\section*{The eigenfunction premise in the regularised mass-velocity term}

\subsection*{1. Conventions and the result}

Hartree atomic units: $\hbar=m_e=e=4\pi\varepsilon_0=1$, $c=1/\alpha$. Nuclei are fixed point charges. The nonrelativistic Hamiltonian is
\begin{equation}
H=T+V,\qquad T=\tfrac12\sum_i p_i^2,\qquad p_i^2=-\nabla_i^2 .
\end{equation}
$V$ holds all Coulomb terms. For a function $\varphi$ with square-integrable second derivatives, define
\begin{equation}
\langle p_i^4\rangle_\varphi=\langle p_i^2\varphi|p_i^2\varphi\rangle .
\label{def}
\end{equation}
The mass-velocity energy of Breit--Pauli theory is $E_{\rm mv}=-\tfrac{\alpha^2}{8}\sum_i\langle p_i^4\rangle$.

Let $\psi$ be real and normalised, with $H\psi=E\psi$. Then $\sum_i p_i^2\psi=2(E-V)\psi$. Taking the squared norm of both sides gives
\begin{equation}
\sum_i\langle p_i^4\rangle_\psi=4\langle (E-V)^2\rangle_\psi
-2\sum_{i<j}\langle\nabla_i^2\psi|\nabla_j^2\psi\rangle .
\label{reg}
\end{equation}
For one electron the last sum is empty, so $\langle p^4\rangle_\psi=4\langle(E-V)^2\rangle_\psi$.

\textbf{Premise examined:} $\psi$ is an eigenfunction of the same $H$ whose $V$ and $E$ stand on the right of (\ref{reg}).

\subsection*{2. Where the premise enters}

It enters once, in the replacement of $\sum_ip_i^2\psi$ by $2(E-V)\psi$. Expanding the norm is algebra and holds for any admissible function.

Take a real normalised trial function $\varphi$ and keep the eigenvalue $E$. Define the residual
\begin{equation}
\rho=(H-E)\varphi .
\end{equation}
Then $\sum_ip_i^2\varphi=2(E-V)\varphi+2\rho$, and the squared norm is
\begin{equation}
\begin{aligned}
\sum_i\langle p_i^4\rangle_\varphi={}&4\langle(E-V)^2\rangle_\varphi
-2\sum_{i<j}\langle\nabla_i^2\varphi|\nabla_j^2\varphi\rangle\\
&+8\langle(E-V)\varphi|\rho\rangle+4\langle\rho|\rho\rangle .
\end{aligned}
\label{full}
\end{equation}
The second line is what (\ref{reg}) omits. It vanishes for $\rho=0$.

Note what is being compared: two expressions evaluated with the same $\varphi$. The second line is their difference. It is not the error of either expression against the eigenstate; that is treated in Section 6.

\subsection*{3. First correction}

Write $\varphi=\psi+\epsilon\chi+O(\epsilon^2)$ with real $\epsilon$ and $\chi$. Since $(H-E)\psi=0$, the residual starts at order $\epsilon$:
\begin{equation}
\rho=\epsilon(H-E)\chi+O(\epsilon^2).
\end{equation}
The term $4\langle\rho|\rho\rangle$ is of order $\epsilon^2$. The first correction is therefore
\begin{equation}
C_1=8\epsilon\,\langle(E-V)\psi|(H-E)\chi\rangle .
\label{C1}
\end{equation}
Adding a multiple of $\psi$ to $\chi$ leaves $C_1$ unchanged, so normalisation does not affect it.

\textbf{Replacing $E$ by the trial energy.} Let $E_\varphi=\langle H\rangle_\varphi$. Then
\begin{equation}
4\langle(E_\varphi-V)^2\rangle_\varphi-4\langle(E-V)^2\rangle_\varphi
=4(E_\varphi-E)\left(E_\varphi+E-2\langle V\rangle_\varphi\right).
\label{swap}
\end{equation}
Here $E_\varphi-E=\langle\varphi|\rho\rangle$ is of order $\epsilon^2$, because $\langle\psi|(H-E)\chi\rangle=0$. The choice of energy does not alter $C_1$.

\subsection*{4. Radial form for s states}

One electron, $V=-Z/r$, $\psi$ and $\chi$ spherical, finite with finite slope at $r=0$, and decaying exponentially. Set $u=r\psi$, $w=r\chi$; a prime means $d/dr$. The eigenvalue equation reads $(E-V)u=-\tfrac12u''$. Then
\begin{equation}
\begin{aligned}
\langle(E-V)\psi|(H-E)\chi\rangle
&=4\pi\int_0^\infty (E-V)u\left[-\tfrac12w''-(E-V)w\right]dr\\
&=2\pi\int_0^\infty(E-V)\,(u''w-uw'')\,dr .
\end{aligned}
\end{equation}
The second line uses the eigenvalue equation in the term with $(E-V)^2$. Next,
\begin{equation}
u''w-uw''=(u'w-uw')'=(r^2\Omega)',\qquad \Omega=\chi\psi'-\psi\chi' .
\end{equation}
Integrate by parts. The boundary term $(E-V)r^2\Omega$ vanishes at both ends: near $r=0$ it behaves as $Zr\,\Omega$. With $V'=Z/r^2$ the factor $r^2$ cancels:
\begin{equation}
C_1=16\pi Z\,\epsilon\int_0^\infty\Omega\,dr .
\label{wron}
\end{equation}
A further integration by parts gives
\begin{equation}
C_1=16\pi Z\,\epsilon\left[\psi(0)\chi(0)+2\int_0^\infty\chi\psi'\,dr\right].
\label{contact}
\end{equation}
The integral carries no volume factor $r^2$, and there is a separate contact term. The correction thus weights errors near the nucleus more than the norm does.

\subsection*{5. Size for ns levels: wrong exponent}

\textbf{Trial function.} Take the $ns$ function of charge $\zeta=Z(1+\eta)$ and use it for a nucleus of charge $Z$:
\begin{equation}
\varphi(r)=(1+\eta)^{3/2}\,\psi\big((1+\eta)r\big),\qquad
\chi=\left.\frac{\partial\varphi}{\partial\eta}\right|_{0}=\tfrac32\psi+r\psi' .
\end{equation}
The small parameter is $\epsilon=\eta$.

\textbf{Sign.} Insert $\chi$ in $\Omega$:
\begin{equation}
\Omega=r\psi'^2-\psi\psi'-r\psi\psi'' .
\end{equation}
Integrating the last term by parts yields $\int(\psi\psi'+r\psi'^2)\,dr$, so
\begin{equation}
C_1=32\pi Z\,\eta\int_0^\infty r\,\psi'^2\,dr .
\end{equation}
The integral is positive. $C_1$ has the sign of $\eta$ for each $n$.

\textbf{Value.} Two moments are needed. The virial theorem gives $\langle1/r\rangle=\zeta/n^2$. For the other, treat $l$ as continuous at fixed radial node number in $E=-\zeta^2/(2n^2)$, $n=n_r+l+1$. The Hellmann--Feynman theorem gives $(l+\tfrac12)\langle1/r^2\rangle=\zeta^2/n^3$. At $l=0$,
\begin{equation}
\langle1/r\rangle_\varphi=\frac{\zeta}{n^2},\qquad
\langle1/r^2\rangle_\varphi=\frac{2\zeta^2}{n^3}.
\label{mom}
\end{equation}
Since $\varphi$ is an eigenfunction for charge $\zeta$,
\begin{equation}
\rho=\left[\frac{\zeta-Z}{r}-\frac{\zeta^2-Z^2}{2n^2}\right]\varphi
=\eta Z\left[\frac1r-\frac{Z}{n^2}\right]\psi+O(\eta^2).
\end{equation}
With $E-V=Z/r-Z^2/(2n^2)$, the moments at $\zeta=Z$ give
\begin{equation}
C_1=8\eta Z^4\left[\frac{2}{n^3}-\frac1{n^4}-\frac1{2n^4}+\frac1{2n^4}\right]
=\frac{8(2n-1)}{n^4}\,Z^4\eta .
\label{ns}
\end{equation}

\textbf{Reference value.} The premise holds for $\eta=0$, and (\ref{reg}) with (\ref{mom}) gives
\begin{equation}
\langle p^4\rangle_\psi=\frac{8n-3}{n^4}\,Z^4 .
\label{exact}
\end{equation}
The relative correction is
\begin{equation}
\frac{C_1}{\langle p^4\rangle_\psi}=\frac{8(2n-1)}{8n-3}\,\eta
=\left(2-\frac{2}{8n-3}\right)\eta .
\label{rel}
\end{equation}
It is independent of $Z$. Its coefficient rises from $8/5$ at $n=1$ towards 2 as $n$ grows.

\textbf{All orders in $\eta$.} Put $s=1+\eta$. The trial value $\langle p^4\rangle_\varphi$ is $s^4$ times (\ref{exact}). Subtracting $4\langle(E-V)^2\rangle_\varphi$ gives
\begin{equation}
\Delta_n=\frac{Z^4}{n^4}\left[(8n-3)s^4-8ns^2+4s-1\right].
\label{delta}
\end{equation}
Expanding,
\begin{equation}
\Delta_n=\frac{Z^4}{n^4}\left[8(2n-1)\eta+(40n-18)\eta^2+O(\eta^3)\right].
\end{equation}
The linear term reproduces (\ref{ns}). If $E_\varphi$ replaces $E$, equation (\ref{swap}) lowers the coefficient of $\eta^2$ by 2, to $20(2n-1)$; the linear term stays.

\textbf{Numbers.} Take one electron bound to a silicon nucleus, $Z=14$, and an assumed exponent error $\eta=0.02$. The last column is the magnitude of the shift in $E_{\rm mv}$ due to $C_1$, namely $\alpha^2C_1/8$ in hartree, converted to eV.

\begin{center}
\begin{tabular}{cccc}
$n$ & $C_1/\langle p^4\rangle_\psi$ (\%) & $\Delta_n/\langle p^4\rangle_\psi$ (\%) & $\alpha^2C_1/8$ (eV)\\
\hline
1 & 3.20 & 3.38 & 1.11\\
2 & 3.69 & 3.89 & 0.209\\
3 & 3.81 & 4.01 & 0.0687\\
4 & 3.86 & 4.06 & 0.0304
\end{tabular}
\end{center}

For comparison, the 1s mass-velocity energy of this model with $\eta=0$ is $-34.8$ eV. For $\eta>0$ the correction to $E_{\rm mv}$ is negative, because of the prefactor $-\alpha^2/8$.

\subsection*{6. Which side is nearer the eigenstate?}

Compare each expression, evaluated with $\varphi$, to (\ref{exact}). To first order,
\begin{equation}
\frac{\langle p^4\rangle_\varphi-\langle p^4\rangle_\psi}{\langle p^4\rangle_\psi}=4\eta,
\end{equation}
\begin{equation}
\frac{4\langle(E-V)^2\rangle_\varphi-\langle p^4\rangle_\psi}{\langle p^4\rangle_\psi}
=\left(2+\frac{2}{8n-3}\right)\eta .
\end{equation}
The difference of the two lines is (\ref{rel}). For a pure exponent error the regularised form has the smaller first-order error: $3/5$ of the direct one at $n=1$, tending to $1/2$ for large $n$.

Consequence: adding $C_1$ to the regularised value restores $\langle p^4\rangle_\varphi$ to first order in $\eta$. In this family that moves the result away from the eigenstate value. $C_1$ is the first-order difference between the two expressions; it is no improvement step here.

\subsection*{7. What the energy reveals}

For the scaled function,
\begin{equation}
E_\varphi=\frac{Z^2}{n^2}\left(\frac{s^2}{2}-s\right),\qquad
\frac{E_\varphi-E}{|E|}=\eta^2 .
\label{exc}
\end{equation}
The energy excess is quadratic, while the correction is linear. For $\eta=0.02$ the relative energy excess is 0.0400 \%, against a 1s correction of 3.20 \%.

\textbf{Inverse use.} Require $|C_1|$ below 1.00 \% of $\langle p^4\rangle_\psi$ at $n=1$. Equation (\ref{rel}) then demands $|\eta|<0.00625$, and (\ref{exc}) demands a relative energy excess below 3.91 × 10⁻⁵.

\subsection*{8. Two other errors in the 1s function}

The coefficient in (\ref{rel}) belongs to scaling. Equation (\ref{wron}) handles other shapes of $\chi$. Both cases below use $\psi=\sqrt{Z^3/\pi}\,e^{-Zr}$ and $\langle p^4\rangle_\psi=5Z^4$.

\textbf{(a) Admixture of 2s.} Let $\chi=\psi_{2s}$, with both functions positive at $r=0$. Then
\begin{equation}
\int_0^\infty\Omega\,dr=\frac{Z^3}{\pi\sqrt{32}}\cdot\frac29,\qquad
C_1=\frac{4\sqrt2}{9}\,Z^4\epsilon .
\end{equation}
For an assumed amplitude $\epsilon=0.01$ the relative correction is 0.126 \%.

\textbf{(b) Error localised at the nucleus.} Let $\chi=e^{-\kappa r}\psi$ with $\kappa=kZ$. Then $\Omega=\kappa e^{-\kappa r}\psi^2$, and
\begin{equation}
C_1=\frac{16k}{k+2}\,Z^4\epsilon .
\label{loc}
\end{equation}
The norm of the disturbance is
\begin{equation}
\epsilon\,\|\chi\|=\frac{\epsilon}{(1+k)^{3/2}} .
\end{equation}
For the energy, write $\chi=f\psi$. The eigenvalue equation gives $(H-E)(f\psi)=-\nabla\!\cdot(\psi^2\nabla f)/(2\psi)$, hence $\langle\chi|(H-E)\chi\rangle=\tfrac12\int\psi^2|\nabla f|^2d^3r$. To leading order in $\epsilon$,
\begin{equation}
\frac{E_\varphi-E}{|E|}=\frac{k^2\epsilon^2}{(1+k)^3} .
\end{equation}
As $k\to\infty$ at fixed $\epsilon$, the norm of the disturbance and this leading energy excess tend to zero, but $C_1$ tends to $16Z^4\epsilon$. This is the contact term of (\ref{contact}).

One of the second-order terms is $4\langle\rho|\rho\rangle$. From $(H-E)\chi=\kappa(1/r-Z-\kappa/2)\chi$,
\begin{equation}
4\langle\rho|\rho\rangle=\frac{k^2(4+8k+5k^2)}{(1+k)^3}\,Z^4\epsilon^2+O(\epsilon^3).
\end{equation}
For large $k$ its leading part grows as $5kZ^4\epsilon^2$. Its ratio to $C_1$ is then $5k\epsilon/16$, so $C_1$ dominates this term when $k\epsilon\ll1$.

With the same $\epsilon=0.01$ and an assumed $k=10$:
\begin{itemize}
\item norm of the disturbance: 2.74 × 10⁻⁴;
\item leading relative energy excess: 7.51 × 10⁻⁶;
\item $C_1/\langle p^4\rangle_\psi$: 2.67 \%;
\item leading $4\langle\rho|\rho\rangle/\langle p^4\rangle_\psi$: 0.0878 \%.
\end{itemize}
The localised error has the smaller norm of the two cases, yet the larger correction.

The plot below shows the four quantities of this list against $k$, with $\epsilon=0.01$ held fixed. Towards large $k$ the norm of the disturbance and the leading energy excess fall, while $C_1/\langle p^4\rangle_\psi$ rises and levels off towards 3.20 \%. The leading part of $4\langle\rho|\rho\rangle$ stays below $C_1$ over the range shown but approaches it as $k\epsilon$ nears 1.

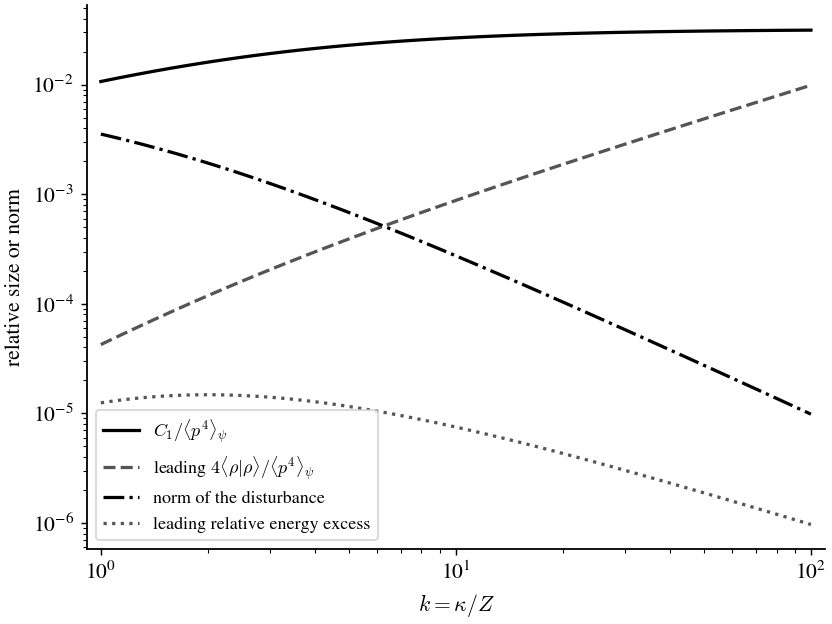

\subsection*{9. Summary}

\begin{itemize}
\item The regularised identity uses $H\varphi=E\varphi$ once, to trade $\sum_ip_i^2\varphi$ for $2(E-V)\varphi$.
\item Without it, the first correction is $8\langle(E-V)\varphi|(H-E)\varphi\rangle$, taken to first order in the error of $\varphi$.
\item For $ns$ levels with exponent error $\eta$ it equals $8(2n-1)Z^4\eta/n^4$, a fraction between $8\eta/5$ and $2\eta$ of $\langle p^4\rangle_\psi$ in magnitude for $\eta>0$.
\item The energy excess is of second order in the same error, so a small excess does not by itself bound the correction equally tightly.
\end{itemize}